# Step length and acceptance rate for a fit with 30 parameters

Dear colleague,

The step length of your nickel fit can be set from its acceptance rate, and one harmonic mode shows why. There the mean acceptance and the mean square jump have closed forms, and their optimum is an acceptance of 0.234. I start with this mode, extend it to your 30 parameters, and then compare it with the theorem for general product targets.

## Premises

Let the embedded-atom potential have parameters $\theta$. I assume that its predictions are linear in $\theta$ over the region of interest, that the data errors are Gaussian with known covariance, that the prior is flat, and that the data fix every parameter combination. The posterior is then Gaussian, with mean $\hat\theta$ and a positive definite covariance $\Sigma$. Write $\Sigma=KK^{T}$ and $\theta=\hat\theta+Kx$. The $d$ coordinates $x_i$ are independent, each with mean 0 and variance 1.

Random-walk Metropolis proposes $x'=x+\delta$, with $\delta$ and $-\delta$ equally likely. It accepts with probability $\min[1,p(x')/p(x)]$, where $p$ is the posterior density. After a rejection the old point is counted again. All averages below are taken in equilibrium, so $x$ is distributed as $p$. I write $\varphi$ for the standard normal density and $\Phi$ for its distribution function.

## One mode, two possible steps

Take $d=1$ and let the step be $+\lambda$ or $-\lambda$, each with probability one half. By symmetry both signs have the same mean acceptance, so consider $+\lambda$. The density ratio is

$$\frac{p(x+\lambda)}{p(x)}=e^{-\lambda x-\lambda^2/2}.$$

It exceeds 1 for $x<-\lambda/2$. Splitting the average there gives

$$A=\int_{-\infty}^{-\lambda/2}\varphi(x)\,dx+\int_{-\lambda/2}^{\infty}\varphi(x+\lambda)\,dx .$$

In the second integral put $y=x+\lambda$. It becomes the probability that $y>\lambda/2$, which equals the first integral. Hence

$$A(\lambda)=2\Phi(-\lambda/2).$$

A rejected step moves nothing and an accepted one moves by $\lambda$. The mean square jump is therefore

$$g(\lambda)=\lambda^2A(\lambda)=2\lambda^2\Phi(-\lambda/2).$$

Short steps make $g$ small through $\lambda^2$, long ones through $\Phi$. With $t=\lambda/2$ the derivative is

$$g'(\lambda)=2\lambda\,[\,2\Phi(-t)-t\varphi(t)\,].$$

The bracket equals 1 at $t=0$, and its own derivative is $(t^2-3)\varphi(t)$. It falls until $t=\sqrt3$ and then rises towards 0 at infinity. It thus has one zero, where it changes from positive to negative, and $g$ has one maximum. The condition is

$$2\Phi(-t)=t\varphi(t),$$

and its solution gives

- step length $\lambda_*=$ 2.381,
- acceptance $A_*=$ 0.2338,
- mean square jump $g_*=$ 1.326.

To put units on this, vary one parameter combination and hold the others fixed. Use the predicted elastic constant $C_{44}$ of nickel as the coordinate, with a flat prior. The compiled room-temperature value is 124.2 GPa (listed by D. N. Blaschke), and I assume a standard error of 2 GPa for the fit. The best step of this model is then 4.76 GPa. From the centre of the posterior it leads to 129.0 or 119.4 GPa, and either move is accepted with probability 0.0587. From a point one standard error above the centre, the upward move has probability 0.00543 and the downward move 0.635. The average over all starting points and both signs is 0.234.

## The same formula with $d$ modes

Now let the step in $x$ be $\lambda e$, where $e$ is a unit vector with uniformly distributed direction. For $d=1$ this is the model above. For any $d$,

$$\frac{p(x+\lambda e)}{p(x)}=e^{-\lambda\,x\cdot e-\lambda^2/2}.$$

For fixed $e$ the projection $x\cdot e$ is a standard normal variable. The calculation for one mode therefore applies to it unchanged, and the acceptance is $2\Phi(-\lambda/2)$ for every direction and every $d$.

What does change is the motion of each coordinate. Since the squares $e_i^2$ sum to 1 and have equal means, $\langle e_i^2\rangle=1/d$ and

$$\langle(x_i'-x_i)^2\rangle=\frac{g(\lambda)}{d}.$$

The optimum stays at $\lambda_*$, while each coordinate receives a fraction $1/d$ of the mean square jump. The number of steps after which the expected sum of squared jumps in one coordinate reaches its variance is $d/g$. This is the linear growth of cost with dimension. At $d=$ 30 the number is 22.6 for the best step.

If each of the 30 coordinates instead had a root-mean-square step $\lambda_*$, as would suit a single mode, the total length would be $\lambda_*\sqrt d$. With this length held fixed, the acceptance would be $2\Phi(-\lambda_*\sqrt d/2)=$ 6.98 × 10⁻¹¹. The step per coordinate has to shrink as $1/\sqrt d$ to keep the acceptance constant.

Because $A$ decreases steadily with $\lambda$, the acceptance rate measures the step length. Inverting the formula gives the cost at other acceptance rates, again for $d=$ 30:

| acceptance | $\lambda$ | $g$ | steps $d/g$ |
|---|---|---|---|
| 0.1 | 3.29 | 1.08 | 27.7 |
| 0.234 | 2.38 | 1.33 | 22.6 |
| 0.5 | 1.35 | 0.910 | 33.0 |
| 0.8 | 0.507 | 0.205 | 146 |

An acceptance of 0.5 keeps a fraction 0.686 of the best mean square jump, and an acceptance of 0.8 keeps 0.155.

The mean square jump has a single, broad maximum at an acceptance of 0.234 and falls towards zero on both sides. The figure shows $g$ against the mean acceptance $A$ for steps of fixed length $\lambda$ in the scaled coordinates, with $\lambda$ obtained from $A$ at each point. The curve is the same for every $d$.

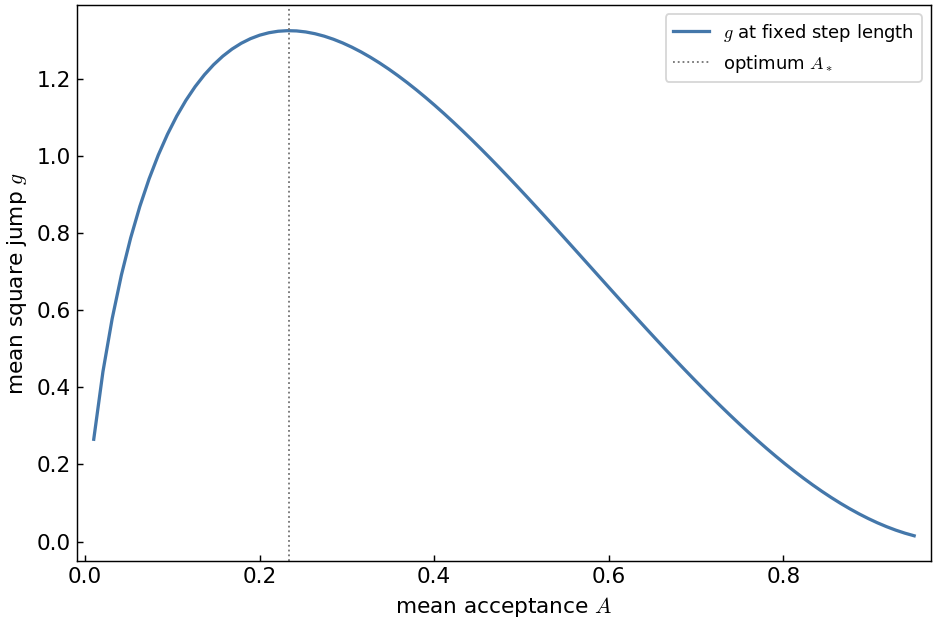

## What this means for your error bars

In equilibrium $x_i$ and $x_i'$ both have variance 1, so $\langle(x_i'-x_i)^2\rangle=2(1-\rho)$, with $\rho$ the correlation between successive steps. Thus

$$\rho=1-\frac{g}{2d}.$$

The same holds for any combination $a\cdot x$ with a unit vector $a$, since $\langle(a\cdot e)^2\rangle=1/d$. Each original parameter is a constant plus a multiple of such a combination. All parameters of the potential therefore share this $\rho$, which is 0.9779 at the best step.

A lower bound on the run length follows. The chain is reversible, so the correlations of $a\cdot x$ at lag $k$ are averages of $\mu^k$ over a probability distribution of $\mu$ between $-1$ and 1, with mean $\rho$. For a run of $n$ steps, $n$ times the variance of the run average tends to the average of $(1+\mu)/(1-\mu)$ as $n$ grows. This function is convex, so Jensen's inequality gives

$$\lim_{n\to\infty} n\,\mathrm{Var}(\overline{a\cdot x})\;\ge\;\frac{1+\rho}{1-\rho}=\frac{4d}{g}-1 .$$

For $d=$ 30 and the best step the right side is 89.5. Suppose you want the sampling error of each posterior mean to be 0.05 of that parameter's posterior standard deviation. In this long-run limit you need at least 3.58 × 10⁴ steps. The bound is lowest at $\lambda_*$, because $g$ is largest there.

## Gaussian steps

The general theorem uses Gaussian steps, $\delta_i=l z_i/\sqrt d$ with independent standard normal $z_i$. Their direction is uniform, but their length is random: $\lambda=lr/\sqrt d$, where $r^2=\sum_i z_i^2$ has the chi-squared distribution with $d$ degrees of freedom. The fixed-length result must be averaged over $r$.

For a standard normal $Z$ independent of $r$, the average of $2\Phi(-lr/(2\sqrt d))$ is the probability that $|Z|\sqrt d/r>l/2$. The ratio $T_d=Z\sqrt d/r$ is Student's variable with $d$ degrees of freedom, so

$$A_d(l)=P\!\left(|T_d|>\tfrac l2\right).$$

The mean square jump carries an extra weight $r^2/d$. Multiplying the density of $r$ by this weight produces the density for $d+2$ degrees of freedom. Therefore

$$g_d(l)=l^2\,P\!\left(|T_{d+2}|>u\right),\qquad u=\frac l2\sqrt{\frac{d+2}{d}} .$$

Let $\nu=d+2$ and let $f_\nu$ be the density of $T_\nu$. Setting the derivative of $g_d$ to zero gives

$$P(|T_\nu|>u)=u f_\nu(u).$$

The left side minus the right side equals 1 at $u=0$ and has the derivative $f_\nu(u)\left[(\nu+1)u^2/(\nu+u^2)-3\right]$. It falls, then rises to 0 at infinity, so again there is one maximum. The solutions are:

| $d$ | best $l$ | acceptance | $g_d$ |
|---|---|---|---|
| 1 | 2.43 | 0.439 | 0.744 |
| 5 | 2.40 | 0.284 | 1.14 |
| 30 | 2.39 | 0.242 | 1.29 |
| $\infty$ | 2.38 | 0.234 | 1.33 |

The last row follows because $r^2/d$ has mean 1 and variance $2/d$, so the step length settles at $l$. In each finite row $g_d$ lies below $g_*$, since it is an average of $g(\lambda)$ over unequal lengths. For your 30 parameters the loss is a fraction 0.026.

In the original parameters the Gaussian proposal is $\delta\theta=(l/\sqrt d)Kz$. For $d=$ 30 the factor before $K$ is 0.435, and the proposal covariance is 0.190 $\Sigma$.

## From jumps to a diffusion

The mean square jump also gives the speed of a diffusion. Return to steps of fixed length and hold $x_1$ at a value $x$, with the other coordinates in equilibrium. For given $e_1$, the logarithm $W$ of the density ratio is normal with mean $m=-\lambda xe_1-\lambda^2/2$ and variance $v=\lambda^2(1-e_1^2)$. The mean acceptance is

$$M=\Phi\!\left(\frac{m}{\sqrt v}\right)+e^{m+v/2}\,\Phi\!\left(-\sqrt v-\frac{m}{\sqrt v}\right).$$

At $m=-\lambda^2/2$ and $v=\lambda^2$ one finds $M=2\Phi(-\lambda/2)$ and $\partial M/\partial m=\Phi(-\lambda/2)$. To first order in $e_1$,

$$M=2\Phi(-\lambda/2)-\lambda x e_1\Phi(-\lambda/2).$$

Multiply by the displacement $\lambda e_1$ or by its square, and average with $\langle e_1^2\rangle=1/d$. To order $1/d$ the mean displacement is $-gx/(2d)$ and the mean square displacement is $g/d$. If $d$ steps count as one unit of time $\tau$, these are the coefficients of

$$dx=-\frac g2\,x\,d\tau+\sqrt g\,dB,$$

where $B$ is standard Brownian motion. So $g$ is the speed of the diffusion, and its maximum gives the fastest relaxation.

## Comparison with the general statement

The theorem of Roberts, Gelman and Gilks concerns a target $\prod_i p(x_i)$ with Gaussian steps $lz_i/\sqrt d$. Its premises are that the chain starts in equilibrium, that $p$ is positive and twice continuously differentiable, that $p'/p$ is Lipschitz continuous, and that the averages of $(p'/p)^8$ and $(p''/p)^4$ are finite. As $d\to\infty$, with $d$ steps per unit time, one coordinate converges to

$$dx=\frac h2\,(\ln p)'\,d\tau+\sqrt h\,dB,\qquad h=2l^2\,\Phi\!\left(-\frac{l\sqrt I}{2}\right),$$

with $I=\langle[(\ln p)']^2\rangle$.

The mode of unit variance has $(\ln p)'=-x$ and $I=1$. The speed $h$ is then the function $g$ of the two-step model, and the drift is the one just found. For general $I$, put $\lambda=l\sqrt I$. Then $h=g(\lambda)/I$, so the best choice is $l=\lambda_*/\sqrt I$, that is 2.38 $/\sqrt I$, and the acceptance is again 0.234.

The reason lies in the logarithm of the density ratio. Expanded in the small steps, its first-order part is a sum of $d$ independent terms with total variance $l^2I$. Its second-order part tends to $\tfrac12l^2\langle(\ln p)''\rangle=-\tfrac12l^2I$, by integration by parts. The central limit theorem makes the sum normal with mean $-\lambda^2/2$ and variance $\lambda^2$. This is the distribution that the Gaussian mode has at $d=1$.

A single mode of another shape shows that the many terms matter. Take the logistic density $p(x)=1/[4\cosh^2(x/2)]$ and steps $\pm b$. It is symmetric and falls away from its centre, so the same split at $-b/2$ gives

$$A=2P(x<-b/2)=\frac{2}{1+e^{b/2}} .$$

Maximising $b^2A$ with $w=b/2$ leads to $2(1+e^{w})=we^{w}$. The optimum lies at $b=$ 4.44 with acceptance 0.196, below 0.234. Here $(\ln p)'=-\tanh(x/2)$ and $I=1/3$, and the premises of the theorem hold. For a product of many such modes the best $l$ is therefore $\lambda_*\sqrt3=$ 4.12, and the acceptance tends to 0.234.

For your fit, under the Gaussian premises above, this means: estimate $\Sigma$, propose Gaussian steps with covariance $l^2\Sigma/d$, and adjust $l$ until the equilibrium acceptance is 0.242, the optimum for $d=$ 30.